\subsection*{Problem 1: The electrons that enter}

\textbf{Lecturer.} Take a slit of width $w$ and depth $d$, infinitely long in $y$, with aspect ratio $\Lambda=d/w$. The walls stand at $x=\pm w/2$, and $z$ runs from the mouth at $z=0$ down to the floor at $z=d$. The potential is $\Phi=Vz/d$ with $V\ge 0$, so the field is uniform and axial. Electrons of mass $m$ and charge $-e$ move nonrelativistically and without collisions. Walls and floor absorb every electron that strikes them and emit none.

We express the electron temperature $T_e$ in volts, so that the thermal energy is $eT_e$. At every point of the mouth the downward-moving electrons have the velocity distribution of a Maxwellian gas of density $n$,
\begin{equation}
g=\frac{n}{\pi^{3/2}v_T^3}\exp\left(-\frac{v_x^2+v_y^2+v_z^2}{v_T^2}\right),\qquad v_T=\sqrt{\frac{2eT_e}{m}} .
\end{equation}
Find the entering flux $\Gamma_0$ and its distribution over $p=v_x/v_T$ and $q=v_z/v_T$.

\paragraph{Solution.}
\textbf{Student.} On an insulator the surface charge sets the potential. Why may you prescribe it?

\textbf{Lecturer.} It is a premise: we ask what flux a given potential delivers. The linear potential satisfies Laplace's equation, provided the wall potential also rises linearly from $0$ to $V$. All our results refer to that model.

\textbf{Student.} Then I average over the Gaussian $g$.

\textbf{Lecturer.} Weight it first with $v_z$, because electrons cross the mouth at a rate proportional to their axial speed. Integrating $v_zg$ over all $v_x$ and $v_y$ and over $v_z>0$ gives $\Gamma_0=nv_T/(2\sqrt{\pi})$. The share of this flux in $dp\,dq$ is
\begin{equation}\label{eq:weight}
dP=\frac{e^{-p^2}}{\sqrt{\pi}}\,dp\;\,2q\,e^{-q^2}\,dq,\qquad q>0 .
\end{equation}
It factorises, so $p$ and $q$ are independent. With angle brackets for averages over this distribution, $\langle q\rangle=\sqrt{\pi}/2$ and $\langle q^2\rangle=1$.

\subsection*{Problem 2: The transit time}

\textbf{Lecturer.} Define the reduced voltage $\varphi=V/T_e$. Find the time $t$ that an electron entering with a given $q$ needs to reach the floor, if no wall intervenes.

\paragraph{Solution.}
\textbf{Student.} The electron gains the energy $eV$ in its axial motion and arrives with $v_z=v_T\sqrt{q^2+\varphi}$. For large $\varphi$ this is $v_T\sqrt{\varphi}$, so I would write $t=d/(v_T\sqrt{\varphi})$.

\textbf{Lecturer.} That gives it the final speed from the start. The acceleration $eV/(md)$ is constant along the whole depth, so the time-averaged speed is the mean of the initial and final speeds:
\begin{equation}\label{eq:time}
t=\frac{2d}{v_T\left(q+\sqrt{q^2+\varphi}\right)} .
\end{equation}
For $\varphi\gg q^2$ this becomes $2d/(v_T\sqrt{\varphi})$, twice your estimate.

\subsection*{Problem 3: The flux at the floor centre}

\textbf{Lecturer.} Let $\Gamma_c$ be the electron flux at $x=0$ on the floor. Express $f=\Gamma_c/\Gamma_0$ as a single integral valid for any $\varphi\ge 0$.

\paragraph{Solution.}
\textbf{Student.} I do not see how the field can help. It has no transverse component, so it cannot pull an electron away from a wall.

\textbf{Lecturer.} It leaves $v_x$ unchanged, but it shortens the time during which $v_x$ acts. An electron entering at $x_0$ lands at $x=x_0+v_xt$. To land at the centre it must have entered at $x_0=-v_xt$, and that point lies in the mouth when $|v_x|t<w/2$. With Eq.~\eqref{eq:time} the condition reads
\begin{equation}\label{eq:accept}
|p|<p_{\max}(q)=\frac{w}{2v_Tt}=\frac{q+\sqrt{q^2+\varphi}}{4\Lambda} .
\end{equation}

\textbf{Student.} You have checked the two ends of a curved path. Could it touch a wall in between? And could the field bunch the paths together?

\textbf{Lecturer.} The coordinate $x$ is linear in time, so it stays between its end values, and both lie inside the slit. For fixed $p$ and $q$ the map from $x_0$ to $x$ is a rigid shift, so a strip of the mouth lands on a strip of the floor of equal width. Each accepted velocity class therefore delivers the same flux per unit area that it carried in, and $f$ is the probability of condition~\eqref{eq:accept}. With $\operatorname{erf}s=(2/\sqrt{\pi})\int_0^s e^{-p^2}dp$, integrating Eq.~\eqref{eq:weight} over $p$ gives
\begin{equation}\label{eq:full}
f=\int_0^\infty 2q\,e^{-q^2}\operatorname{erf}\left[\frac{q+\sqrt{q^2+\varphi}}{4\Lambda}\right]dq .
\end{equation}
The integrand grows with $\varphi$, so $f$ rises monotonically and tends to $1$ from below. The field recovers electrons that the walls would have absorbed, but it cannot raise the flux above that at the mouth.

\subsection*{Problem 4: The uncharged floor}

\textbf{Lecturer.} Evaluate Eq.~\eqref{eq:full} at $V=0$, and check the result by geometry.

\paragraph{Solution.}
\textbf{Student.} The argument of the error function becomes $q/(2\Lambda)$. I integrate by parts, and the boundary terms vanish:
\begin{equation}\label{eq:zero}
f_0=\frac{1}{\Lambda\sqrt{\pi}}\int_0^\infty \exp\left[-q^2\left(1+\frac{1}{4\Lambda^2}\right)\right]dq=\frac{1}{\sqrt{1+4\Lambda^2}} .
\end{equation}
The temperature has dropped out. Should hotter electrons not be lost more readily?

\textbf{Lecturer.} Without a field the paths are straight, and the direction alone decides whether an electron gets through. Let $\theta$ be the angle to the $z$ axis of the path projected on the $xz$ plane. An isotropic gas sends the share $\frac12\cos\theta\,d\theta$ of its flux into $d\theta$. The floor centre sees the mouth for $|\theta|<\theta_m$, where $\tan\theta_m=1/(2\Lambda)$. The integral over this range is $\sin\theta_m$, which equals Eq.~\eqref{eq:zero}.

\subsection*{Problem 5: The strongly positive floor}

\textbf{Lecturer.} Find $f$ for $V\gg T_e$, and bound the error of the result.

\paragraph{Solution.}
\textbf{Student.} The weight confines $q$ to values of order one, so I drop $q$ against $\sqrt{\varphi}$. The error function comes out of the integral, and what remains integrates to $1$:
\begin{equation}\label{eq:lead}
f\simeq\operatorname{erf}\xi,\qquad \xi=\frac{\sqrt{V/T_e}}{4\Lambda} .
\end{equation}
But this vanishes at $V=0$, in conflict with Eq.~\eqref{eq:zero}. How large must $V$ be before I can trust it?

\textbf{Lecturer.} Write $p_{\max}=\xi+\delta$, where $\delta$ holds what you dropped. Since $\sqrt{q^2+\varphi}\le\sqrt{\varphi}+q^2/(2\sqrt{\varphi})$,
\begin{equation}
0<\delta\le\frac{1}{4\Lambda}\left(q+\frac{q^2}{2\sqrt{\varphi}}\right),\qquad
\langle\delta\rangle\le\frac{1}{8\Lambda}\left(\sqrt{\pi}+\frac{1}{\sqrt{\varphi}}\right),
\end{equation}
where the second inequality uses the averages of Problem 1. Because $\delta$ is positive, $f>\operatorname{erf}\xi$.

For positive arguments the error function is concave and lies below its tangent, so $f-\operatorname{erf}\xi\le\langle\delta\rangle\operatorname{erf}'\xi$. Concavity together with $\operatorname{erf}0=0$ also gives $\operatorname{erf}\xi\ge\xi\operatorname{erf}'\xi$. Dividing the first of these inequalities by the second, we obtain
\begin{equation}\label{eq:bound}
0<\frac{f-\operatorname{erf}\xi}{\operatorname{erf}\xi}\le\frac{\langle\delta\rangle}{\xi}\le\frac12\left(\sqrt{\frac{\pi T_e}{V}}+\frac{T_e}{V}\right).
\end{equation}
Equation~\eqref{eq:lead} is thus a lower bound on $f$, and its relative error tends to zero for $V\gg T_e$ whatever the aspect ratio.

\textbf{Student.} I expected an error of order $T_e/V$, the ratio of the energies. Where does the square root come from?

\textbf{Lecturer.} The transit time contains the sum of the initial and final speeds. The initial speed enters that sum linearly, and its ratio to the final speed is of order $\sqrt{T_e/V}$.

\subsection*{Problem 6: The voltage needed for recovery}

\textbf{Lecturer.} Choose a target fraction $f_*$ with $f_0<f_*<1$, and define $\xi_*$ by $\operatorname{erf}\xi_*=f_*$. Find the floor voltage $V_*$ at which $f=f_*$.

\paragraph{Solution.}
\textbf{Student.} Setting $\xi=\xi_*$ in Eq.~\eqref{eq:lead} gives $(4\Lambda\xi_*)^2T_e$. But a lower bound on the flux shows that this voltage suffices. It does not show that such a voltage is needed.

\textbf{Lecturer.} For that we bound the flux from above. Use $\sqrt{q^2+\varphi}\le q+\sqrt{\varphi}$ in Eq.~\eqref{eq:full}, and then Jensen's inequality, by which the mean of a concave function does not exceed the function of the mean. With $\langle 2q\rangle=\sqrt{\pi}$,
\begin{equation}
f\le\operatorname{erf}\left[\frac{\sqrt{\varphi}+\sqrt{\pi}}{4\Lambda}\right].
\end{equation}
For $4\Lambda\xi_*>\sqrt{\pi}$ the two bounds enclose the voltage:
\begin{equation}\label{eq:bracket}
\left(4\Lambda\xi_*-\sqrt{\pi}\right)^2T_e\le V_*\le\left(4\Lambda\xi_*\right)^2T_e .
\end{equation}
At fixed $f_*$ the ratio of the two ends tends to $1$ as $\Lambda$ grows, so for deep slits
\begin{equation}
V_*\simeq\xi_*^2V_s,\qquad V_s=(4\Lambda)^2T_e .
\end{equation}
The voltage scale of recovery is $V_s$, and doubling the aspect ratio quadruples it. By Eq.~\eqref{eq:lead}, $V=V_s$ gives $f\simeq\operatorname{erf}1=0.843$. Half the entering flux corresponds to $\xi_*=0.477$, that is, to $V_*\simeq 3.64\,\Lambda^2T_e$.

\subsection*{Problem 7: An oxide slit}

\textbf{Lecturer.} Model an oxide slit by the premises of Problem 1, with $\Lambda=5$, $T_e=3$~V and $V=300$~V. Find the relative electron flux at the floor centre, compare it with that on an uncharged floor, and find the voltage that restores half the entering flux.

\paragraph{Solution.}
\textbf{Student.} The scale is $V_s=1200$~V. We have a quarter of that, so I expect little recovery.

\textbf{Lecturer.} The argument is $\xi=\sqrt{V/V_s}$, so a quarter of the voltage gives half the argument. With $\varphi=100$ we have $\xi=0.500$, and
\begin{equation}
f\simeq\operatorname{erf}\xi=0.520 .
\end{equation}

\textbf{Student.} Equation~\eqref{eq:bound} allows the full result to lie as much as 9.4 percent above that. How much of this margin is used?

\textbf{Lecturer.} Numerical integration of Eq.~\eqref{eq:full} gives $f=0.560$, which is 7.7 percent above. For half the entering flux, Eq.~\eqref{eq:bracket} places the voltage between 181~V and 273~V, and solving Eq.~\eqref{eq:full} for $f=1/2$ gives 222~V.

\textbf{Student.} And the uncharged floor receives $f_0=0.0995$ by Eq.~\eqref{eq:zero}, so the field multiplies the flux at the centre by 5.63.

\textbf{Lecturer.} Yes. At 300~V the floor centre of this model slit receives 56 percent of the flux entering the mouth, against 10 percent without the field. Quadrupling the voltage to $V_s$ raises the share, again by Eq.~\eqref{eq:full}, to 86 percent.

The relative flux $f$ at the floor centre is plotted against the floor voltage for $\Lambda=5$ and $T_e=3$~V, with the full result, Eq.~\eqref{eq:full}, lying between the lower bound $\operatorname{erf}\xi$ and the upper bound of Problem 6. It starts from $f_0$, passes one half at 222~V and approaches $1$ beyond $V_s=1200$~V. The lower bound misses the flux that reaches an uncharged floor, but it closes in on the full result for $V\gg T_e$.

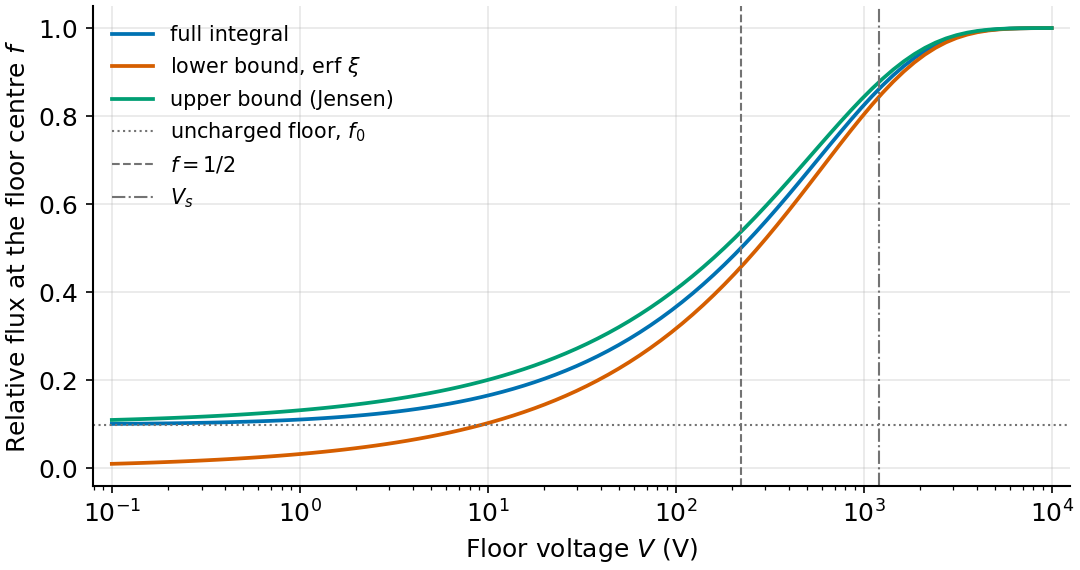

